\section*{Conventions and statements}

With $(a)_n=a(a+1)\cdots(a+n-1)$ and $(a)_0=1$, I define for $|z|<1$
\begin{equation}\label{series}
F(a,b;c;z)=\sum_{n=0}^\infty f_nz^n,\qquad f_n=\frac{(a)_n(b)_n}{(c)_n\,n!}.
\end{equation}
I abbreviate $w=1-z$ and $d=c-a-b$, and take principal values of all powers. I call $P$ the set of complex triples $(a,b,c)$ for which $c$ is not $0,-1,-2,\dots$ and $d$ is not an integer. The coefficients obey $(n+1)(n+c)f_{n+1}=(n+a)(n+b)f_n$, which is the condition for a power series to solve
\begin{equation}\label{ode}
z(1-z)u''+[c-(a+b+1)z]u'-ab\,u=0 .
\end{equation}
The recurrence fixes every coefficient from $f_0$, so $F$ is the unique solution that is analytic at $z=0$ and equals 1 there. The finite singular points of \eqref{ode} are $0$ and $1$, so $F$ continues analytically to the plane cut along $[1,\infty)$.

The first statement I want is the connection formula
\begin{equation}\label{conn}
F(a,b;c;z)=A\,F(a,b;1-d;w)+B\,w^{d}F(c-a,c-b;1+d;w),
\end{equation}
\begin{equation}\label{AB}
A=\frac{\Gamma(c)\Gamma(d)}{\Gamma(c-a)\Gamma(c-b)},\qquad
B=\frac{\Gamma(c)\Gamma(-d)}{\Gamma(a)\Gamma(b)},
\end{equation}
for parameters in $P$ and $z$ in the plane cut along $(-\infty,0]$ and $[1,\infty)$. Every term is analytic in that cut plane, so by the identity theorem it suffices to work with $0<z<1$. At such a fixed $z$ every term is also analytic in the parameters on $P$, because the series converge locally uniformly and $1/\Gamma$ is entire. The set $P$ is connected, being the complement of a locally finite family of complex hyperplanes. An identity between analytic functions proved on a nonempty open part of $P$ therefore holds on all of it.

The second statement concerns a particle of mass $m$ and energy $E=\hbar^2k^2/2m$, with $k>0$, meeting the symmetric Eckart barrier $V(x)=V_0/\cosh^2\alpha x$, with $V_0>0$ and $\alpha>0$. I put
\begin{equation}\label{par}
\nu=\frac{k}{\alpha},\qquad g=\frac{8mV_0}{\hbar^2\alpha^2},\qquad \lambda=\frac12\sqrt{g-1}.
\end{equation}
The transmission probability is then
\begin{equation}\label{T}
T=\frac{\sinh^2\pi\nu}{\sinh^2\pi\nu+\cosh^2\pi\lambda}.
\end{equation}
For $g<1$ I write $\lambda=i\sigma$ with $\sigma=\frac12\sqrt{1-g}$, so that $0<\sigma<\frac12$ and $\cosh\pi\lambda=\cos\pi\sigma$.

Both derivations use the recurrence $\Gamma(s+1)=s\Gamma(s)$, the reflection formula, and a consequence of Stirling's formula:
\begin{equation}\label{gam}
\Gamma(s)\Gamma(1-s)=\frac{\pi}{\sin\pi s},\qquad
\frac{\Gamma(s+p_1)}{\Gamma(s+p_2)}\sim s^{p_1-p_2}.
\end{equation}
The second relation holds for fixed $p_1,p_2$ as $|s|\to\infty$ in a closed sector that excludes the negative real axis.

\section*{The barrier as a hypergeometric problem}

I start from the stationary Schr\"odinger equation
\begin{equation}\label{schr}
\frac{d^2\psi}{dx^2}+\left[k^2-\frac{g\alpha^2}{4\cosh^2\alpha x}\right]\psi=0
\end{equation}
and set $z=1/(1+e^{2\alpha x})$ and $q=z(1-z)$. The far right, $x\to+\infty$, becomes $z=0$, and the far left becomes $z=1$. Since $dz/dx=-2\alpha q$ and $1/\cosh^2\alpha x=4q$, the equation reads, with primes for $z$ derivatives,
\begin{equation}
q\,(q\psi')'+\tfrac14(\nu^2-gq)\,\psi=0 .
\end{equation}
I substitute $\psi=q^{\mu}u$ and use $q'^2=1-4q$ and $q''=-2$. After division by $q^\mu$ the coefficient of $u$ is $\mu^2+\nu^2/4-q(4\mu^2+2\mu+g/4)$. The choice $\mu=-i\nu/2$ removes its constant part, and a further division by $q$ leaves
\begin{equation}
q\,u''+(1-i\nu)(1-2z)\,u'-\left[\left(\tfrac12-i\nu\right)^2+\lambda^2\right]u=0 .
\end{equation}
This is \eqref{ode} with
\begin{equation}\label{abc}
a=\tfrac12-i\nu+i\lambda,\qquad b=\tfrac12-i\nu-i\lambda,\qquad c=1-i\nu,\qquad d=i\nu .
\end{equation}
For $\nu>0$ this triple lies in $P$.

I take the solution $\psi=q^{-i\nu/2}F(a,b;c;z)$. On the far right $q\sim e^{-2\alpha x}$ and $F\to1$, so $\psi\sim e^{ikx}$, a transmitted wave of unit amplitude. On the far left both $q$ and $w$ behave as $e^{2\alpha x}$, so $q^{-i\nu/2}\sim e^{-ikx}$ and $w^d\sim e^{2ikx}$. Once \eqref{conn} is proved, it gives
\begin{equation}\label{left}
\psi\sim B\,e^{ikx}+A\,e^{-ikx}\qquad(x\to-\infty).
\end{equation}
The corrections to each wave form a power series in $e^{2\alpha x}$, so I may differentiate this form. With time dependence $e^{-iEt/\hbar}$, $B$ is the incident amplitude and $A$ the reflected one. The wave number is the same on both sides, so the ratio of transmitted to incident current is
\begin{equation}\label{TB}
T=\frac{1}{|B|^2}.
\end{equation}

\section*{Route I: local solutions and growth of coefficients}

\subsection*{A basis at $z=1$}

In the variable $w$, equation \eqref{ode} keeps its form, with $a$ and $b$ unchanged and $c$ replaced by $a+b+1-c=1-d$. One solution is therefore
\begin{equation}
u_1=F(a,b;1-d;w).
\end{equation}
For a second I put $u=w^dv$ in \eqref{ode} and divide by $w^d$. The coefficient of $v'$ becomes $c-(a+b+2d+1)z$. The coefficient of $v$ becomes
\begin{equation}
\frac{d}{w}\left[(d-1)z-c+(a+b+1)z\right]-ab=-cd-ab=-(c-a)(c-b).
\end{equation}
Since $a+b+2d=(c-a)+(c-b)$, the function $v$ obeys \eqref{ode} with the triple $(c-a,c-b,c)$. This triple lies in $P$ and has $-d$ in place of $d$. I draw two conclusions. First, applying the construction of $u_1$ to $v$ gives the solution
\begin{equation}
u_2=w^dF(c-a,c-b;1+d;w).
\end{equation}
Second, the uniqueness of the normalised analytic solution at $z=0$ gives Euler's transformation
\begin{equation}\label{euler}
F(a,b;c;z)=w^dF(c-a,c-b;c;z).
\end{equation}

The ratio $u_2/u_1=w^d[1+O(w)]$ is not constant, so $u_1$ and $u_2$ span the two-dimensional solution space on $0<z<1$. Hence
\begin{equation}\label{span}
F(a,b;c;z)=\tilde A(a,b,c)\,u_1+\tilde B(a,b,c)\,u_2
\end{equation}
with coefficients still to be found. In terms of the Wronskian $W[u,v]=uv'-u'v$, evaluated at $z=\frac12$, they are
\begin{equation}
\tilde A=\frac{W[F,u_2]}{W[u_1,u_2]},\qquad \tilde B=\frac{W[u_1,F]}{W[u_1,u_2]}.
\end{equation}
The Wronskian of independent solutions does not vanish at a regular point of the equation. Both coefficients are therefore analytic on $P$.

\subsection*{The coefficient of the singular solution}

I restrict the parameters for the moment to $\delta=-\mathrm{Re}\,d>0$. Then $w^{-d}\to0$ as $w\to0^+$, and \eqref{span} shows that $w^{-d}F\to\tilde B$. I now compute the same limit from the series at $z=0$, by comparing it with the binomial series
\begin{equation}
w^d=\sum_{n=0}^\infty h_nz^n,\qquad h_n=\frac{(-d)_n}{n!}=\frac{\Gamma(n-d)}{\Gamma(-d)\,n!}.
\end{equation}
For large $n$ the ratio of coefficients is
\begin{equation}
\frac{f_n}{h_n}=\frac{\Gamma(c)\Gamma(-d)}{\Gamma(a)\Gamma(b)}\,
\frac{\Gamma(n+a)\Gamma(n+b)}{\Gamma(n+c)\Gamma(n-d)}\longrightarrow B .
\end{equation}
The last fraction tends to 1 by \eqref{gam}, because $a+b=c-d$.

To pass from the coefficients to the sums, I note that $|h_n|$ and $(\delta)_n/n!$ both behave as a positive constant times $n^{\delta-1}$. For any $\varepsilon>0$ there is thus an $N$ such that $|f_n-Bh_n|\le\varepsilon(\delta)_n/n!$ for all $n\ge N$. The terms with $n<N$ are bounded on $0<z<1$ by a constant $C_N$. The remaining terms are bounded by $\varepsilon$ times the binomial series of $w^{-\delta}$. Multiplying by $|w^{-d}|=w^\delta$, I get
\begin{equation}\label{abel}
\left|w^{-d}F(a,b;c;z)-B\right|\le C_N\,w^{\delta}+\varepsilon .
\end{equation}
I let $w\to0^+$ and then $\varepsilon\to0$. This proves $\tilde B=B$ for $\mathrm{Re}\,d<0$, and analyticity extends the equality to all of $P$.

\subsection*{The coefficient of the regular solution}

I apply \eqref{span} to the triple $(c-a,c-b,c)$ and insert the result in \eqref{euler}. The factor $w^d$ turns the first basis solution of that triple into $u_2$ and the second into $u_1$:
\begin{equation}
F(a,b;c;z)=\tilde A(c-a,c-b,c)\,u_2+\tilde B(c-a,c-b,c)\,u_1 .
\end{equation}
An expansion in a basis is unique, and I already know $\tilde B$ throughout $P$. Therefore
\begin{equation}
\tilde A(a,b,c)=\tilde B(c-a,c-b,c)=\frac{\Gamma(c)\Gamma(d)}{\Gamma(c-a)\Gamma(c-b)}=A ,
\end{equation}
which completes the first proof of \eqref{conn}.

\subsection*{Transmission from the incident amplitude}

For the parameters \eqref{abc} the numerator of $B$ is $\Gamma(1-i\nu)\Gamma(-i\nu)$. Reflection and recurrence give
\begin{equation}
|\Gamma(1-i\nu)|^2=\frac{\pi\nu}{\sinh\pi\nu},\qquad |\Gamma(-i\nu)|^2=\frac{\pi}{\nu\sinh\pi\nu}.
\end{equation}
For the denominator I need the complex conjugates of $a$ and $b$. If $\lambda$ is real, they are $1-a$ and $1-b$. If $\lambda$ is imaginary, they are $1-b$ and $1-a$. In either case
\begin{equation}
|\Gamma(a)\Gamma(b)|^2=\frac{\pi^2}{\sin\pi a\,\sin\pi b}
=\frac{\pi^2}{\cosh\pi(\nu-\lambda)\,\cosh\pi(\nu+\lambda)}.
\end{equation}
The addition theorem turns the product of hyperbolic cosines into $\sinh^2\pi\nu+\cosh^2\pi\lambda$, so
\begin{equation}\label{B2}
|B|^2=\frac{\sinh^2\pi\nu+\cosh^2\pi\lambda}{\sinh^2\pi\nu}.
\end{equation}
With \eqref{TB} this is \eqref{T}.

\section*{Route II: a Mellin--Barnes integral and its residues}

\subsection*{From the series to a contour integral}

I start again from \eqref{series} and use no result of Route I. I suppose that there is a real $\gamma$ with
\begin{equation}\label{strip}
\max(0,-\mathrm{Re}\,d)<\gamma<\min(\mathrm{Re}\,a,\mathrm{Re}\,b).
\end{equation}
Then $\mathrm{Re}\,b>0$ and $\mathrm{Re}(c-b)=\mathrm{Re}(a+d)>0$, so the beta integral gives
\begin{equation}
\frac{(b)_n}{(c)_n}=\frac{\Gamma(c)}{\Gamma(b)\Gamma(c-b)}\int_0^1t^{b+n-1}(1-t)^{c-b-1}\,dt .
\end{equation}
I insert this in \eqref{series}. For fixed $0<z<1$ the binomial series $\sum(a)_n(zt)^n/n!$ converges uniformly in $t$, and I may sum under the integral:
\begin{equation}\label{eint}
F(a,b;c;z)=\frac{\Gamma(c)}{\Gamma(b)\Gamma(c-b)}\int_0^1t^{b-1}(1-t)^{c-b-1}(1-zt)^{-a}\,dt .
\end{equation}
To bring in $w$, I write $1-zt=(1-t)(1+y)$ with $y=wt/(1-t)>0$. A second form of the beta integral is
\begin{equation}
\int_0^\infty y^{-s-1}(1+y)^{-a}\,dy=\frac{\Gamma(-s)\Gamma(a+s)}{\Gamma(a)},\qquad -\mathrm{Re}\,a<\mathrm{Re}\,s<0 .
\end{equation}
By Stirling's formula the right side falls along vertical lines as a power of $|\mathrm{Im}\,s|$ times $e^{-\pi|\mathrm{Im}\,s|}$. The function $(1+y)^{-a}$ is smooth for $y>0$, so Mellin's inversion theorem applies:
\begin{equation}\label{mellin}
(1+y)^{-a}=\frac{1}{2\pi i\,\Gamma(a)}\int_L\Gamma(-s)\Gamma(a+s)\,y^s\,ds ,
\end{equation}
where $L$ is the line $\mathrm{Re}\,s=-\gamma$, run upwards.

After substitution in \eqref{eint}, the dependence on $t$ is $t^{b+s-1}(1-t)^{d-s-1}$. On $L$ its modulus is independent of $\mathrm{Im}\,s$, and by \eqref{strip} it is integrable at both ends. The double integral thus converges absolutely, and Fubini's theorem lets me integrate over $t$ first. That integral is $\Gamma(b+s)\Gamma(d-s)/\Gamma(b+d)$, with $b+d=c-a$. I arrive at
\begin{equation}\label{barnes}
F(a,b;c;z)=\frac{\Gamma(c)}{\Gamma(a)\Gamma(b)\Gamma(c-a)\Gamma(c-b)}\,\frac{1}{2\pi i}\int_LK(s)\,w^s\,ds ,
\end{equation}
\begin{equation}
K(s)=\Gamma(a+s)\Gamma(b+s)\Gamma(-s)\Gamma(d-s).
\end{equation}

\subsection*{Closing the contour}

By \eqref{strip}, the poles of the first two factors of $K$ lie to the left of $L$. The poles $s=n$ and $s=d+n$ of the other two, with $n=0,1,2,\dots$, lie to its right. To estimate $K$ on the right I use reflection twice:
\begin{equation}
K(s)=\frac{\Gamma(a+s)\Gamma(b+s)}{\Gamma(1+s)\Gamma(1-d+s)}\;\frac{\pi^2}{\sin\pi s\,\sin\pi(s-d)} .
\end{equation}
The first fraction behaves as $s^{c-2}$ by \eqref{gam}. I close $L$ by a rectangle whose right side is $\mathrm{Re}\,s=M+\xi$. Here $M$ is a large integer, and $\xi$ is a fixed real number such that neither $\xi$ nor $\xi-\mathrm{Re}\,d$ is an integer. On that side, and on the horizontal sides at large height, the second fraction is bounded by a constant times $e^{-2\pi|\mathrm{Im}\,s|}$, uniformly in $M$. The horizontal sides contribute nothing in the limit of infinite height. The right side then contributes $O(M^{\mathrm{Re}\,c-2}w^M)$, which tends to zero because $0<w<1$. The circuit is clockwise, so the integral over $L$, divided by $2\pi i$, is minus the sum of the residues.

For noninteger $d$ the two sequences of poles are disjoint and all the poles are simple. The residue of $\Gamma(-s)$ at $s=n$ is $-(-1)^n/n!$, and the recurrence gives $\Gamma(d-n)=(-1)^n\Gamma(d)/(1-d)_n$. Hence
\begin{equation}\label{res1}
-\mathop{\mathrm{Res}}_{s=n}K(s)w^s=\Gamma(a)\Gamma(b)\Gamma(d)\,\frac{(a)_n(b)_n}{(1-d)_n\,n!}\,w^n .
\end{equation}
At $s=d+n$ I use $a+d=c-b$, $b+d=c-a$ and $\Gamma(-d-n)=(-1)^n\Gamma(-d)/(1+d)_n$, and find
\begin{equation}\label{res2}
-\mathop{\mathrm{Res}}_{s=d+n}K(s)w^s=\Gamma(c-a)\Gamma(c-b)\Gamma(-d)\,\frac{(c-a)_n(c-b)_n}{(1+d)_n\,n!}\,w^{d+n}.
\end{equation}
Summed over $n$ and multiplied by the prefactor in \eqref{barnes}, the residues \eqref{res1} give the first term of \eqref{conn} and the residues \eqref{res2} give the second, with the constants \eqref{AB}. Condition \eqref{strip} defines a nonempty open part of $P$, so the formula extends to all of $P$. This completes the second proof.

\subsection*{Transmission from the reflected amplitude}

For the parameters \eqref{abc}, both the numerator and the denominator of $A$ are reflection products:
\begin{equation}\label{Aval}
A=\frac{\Gamma(1-i\nu)\Gamma(i\nu)}{\Gamma(\frac12-i\lambda)\Gamma(\frac12+i\lambda)}
=\frac{\pi/\sin(i\pi\nu)}{\pi/\cosh\pi\lambda}
=-i\,\frac{\cosh\pi\lambda}{\sinh\pi\nu}.
\end{equation}
The bracket in \eqref{schr} is real, so $\mathrm{Im}(\bar\psi\,d\psi/dx)$ has zero derivative. On the far right this quantity equals $k$. On the far left the cross terms from \eqref{left} drop out of the imaginary part, and it equals $k(|B|^2-|A|^2)$. Therefore $|B|^2=1+|A|^2$. Since $\cosh\pi\lambda$ is real for every $g>0$,
\begin{equation}
T=\frac{1}{1+|A|^2}=\frac{\sinh^2\pi\nu}{\sinh^2\pi\nu+\cosh^2\pi\lambda},
\end{equation}
which is \eqref{T} again, reached without \eqref{B2}.

\section*{A model hop of a hydrogen atom}

I model the hop of an H atom between neighbouring sites of a metal surface, such as Ni(100), as motion along one coordinate over a single Eckart barrier. The substrate is rigid, and the motion far from the barrier is free, so $T$ is the probability of crossing in one approach at energy $E$. I assume a height $V_0=0.15$ eV and an inverse width $\alpha=2$~\AA$^{-1}$. The numbers below belong to this model and are not properties of nickel.

With masses of 1.008 amu for H and 2.014 amu for D, equation \eqref{par} gives $g=72.3$ and $\lambda=4.22$ for H, and $g=145$ and $\lambda=5.99$ for D. From \eqref{T} I obtain:

\begin{center}
\begin{tabular}{ccccc}
$E$ (eV) & $\nu_{\mathrm H}$ & $\log_{10}T_{\mathrm H}$ & $\log_{10}T_{\mathrm D}$ & $T_{\mathrm H}/T_{\mathrm D}$\\
\hline
0.05 & $2.46$ & $-4.824$ & $-6.876$ & $113$\\
0.10 & $3.47$ & $-2.053$ & $-2.954$ & $7.96$\\
0.15 & $4.25$ & $-0.263$ & $-0.274$ & $1.03$\\
0.20 & $4.91$ & $-0.006$ & $-0.001$ & $0.989$
\end{tabular}
\end{center}

At the two energies below the top, the lighter atom has the larger transmission. At $E=V_0$ the H atom crosses with probability 0.546. At the energy above the top the order is reversed: H is reflected with probability 1.3 percent and D with probability 0.25 percent.

The curves for D fall more steeply than those for H on both sides of the barrier top, in the transmission $T$ as the energy is lowered and in the reflection $1-T$ as it is raised. I have plotted both probabilities from \eqref{T} on a logarithmic scale, with $V_0=0.15$ eV and $\alpha=2$~\AA$^{-1}$ held fixed. For each isotope they cross just below $E=V_0$, and the heavier atom comes closer to the classical step from total reflection to total transmission.

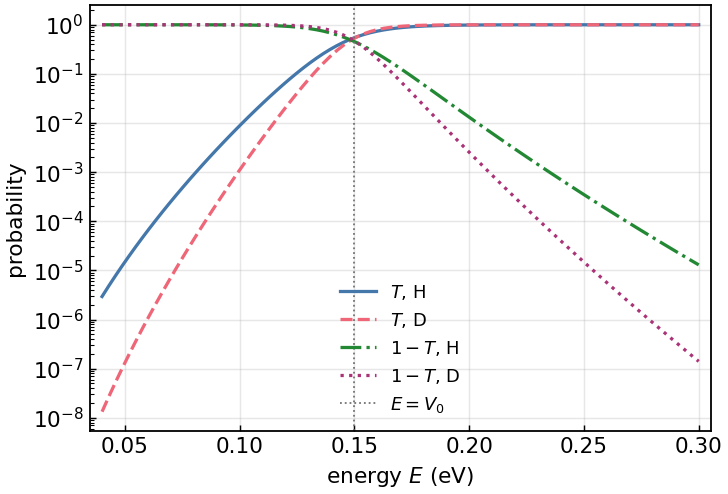

\section*{What each route assumes}

\paragraph{Shared premises.} Both routes use the series \eqref{series}, the gamma function relations \eqref{gam} and the identity theorem, and both establish \eqref{conn} on $P$ in the doubly cut plane. For the barrier they share the reduction \eqref{abc} and the identification \eqref{TB}. The premises of \eqref{T} are thus one-dimensional nonrelativistic motion with constant mass, a real static potential $V_0/\cosh^2\alpha x$ on the whole line, $V_0>0$ and $E>0$. The last condition keeps $d=i\nu$ away from the integer zero.

\paragraph{Route I.} This route rests on the differential equation. The two-dimensional solution space fixes the form \eqref{span} before any constant is known, and the large-$n$ behaviour of $f_n$ then fixes one constant. It uses no integral representation. It needs noninteger $d$ from the outset, so that $u_1$ and $u_2$ are both defined and independent. The limit in \eqref{abel} needs $\mathrm{Re}\,d<0$, whereas the barrier has $\mathrm{Re}\,d=0$ and hence $|w^d|=1$. Continuation in the parameters is therefore a necessary step on this route to \eqref{T}, and the Wronskian expressions justify it. The transmission comes from $B$ alone, without conservation of current.

\paragraph{Route II.} This route proves \eqref{conn} for $0<z<1$ without the differential equation. It rests on the beta integral, Mellin inversion, Fubini's theorem and the residue theorem, and the form of the answer comes from the two sequences of poles. Its working condition is \eqref{strip}. The barrier meets that condition directly: $\mathrm{Re}\,d=0$, while $\mathrm{Re}\,a$ and $\mathrm{Re}\,b$ equal $\frac12$ for $g\ge1$ and $\frac12\mp\sigma>0$ for $0<g<1$. No continuation in the parameters is needed for \eqref{T}. The transmission comes from $A$ together with conservation of current.

Noninteger $d$ enters Route II at the evaluation of the residues, so \eqref{barnes} and the closing of the contour remain valid for integer $d$ under \eqref{strip}. For $d=0$ the poles merge in pairs. With $\Psi=\Gamma'/\Gamma$ I have $\Gamma(-s)^2=s^{-2}[1-2\Psi(1)s+O(s^2)]$, and the double pole at $s=0$ gives, for $\mathrm{Re}\,a>0$, $\mathrm{Re}\,b>0$ and $w\to0^+$,
\begin{equation}
F(a,b;a+b;z)=\frac{\Gamma(a+b)}{\Gamma(a)\Gamma(b)}\left[2\Psi(1)-\Psi(a)-\Psi(b)-\ln w\right]+O(w\ln w),
\end{equation}
where the remainder comes from the double poles at $s=1,2,\dots$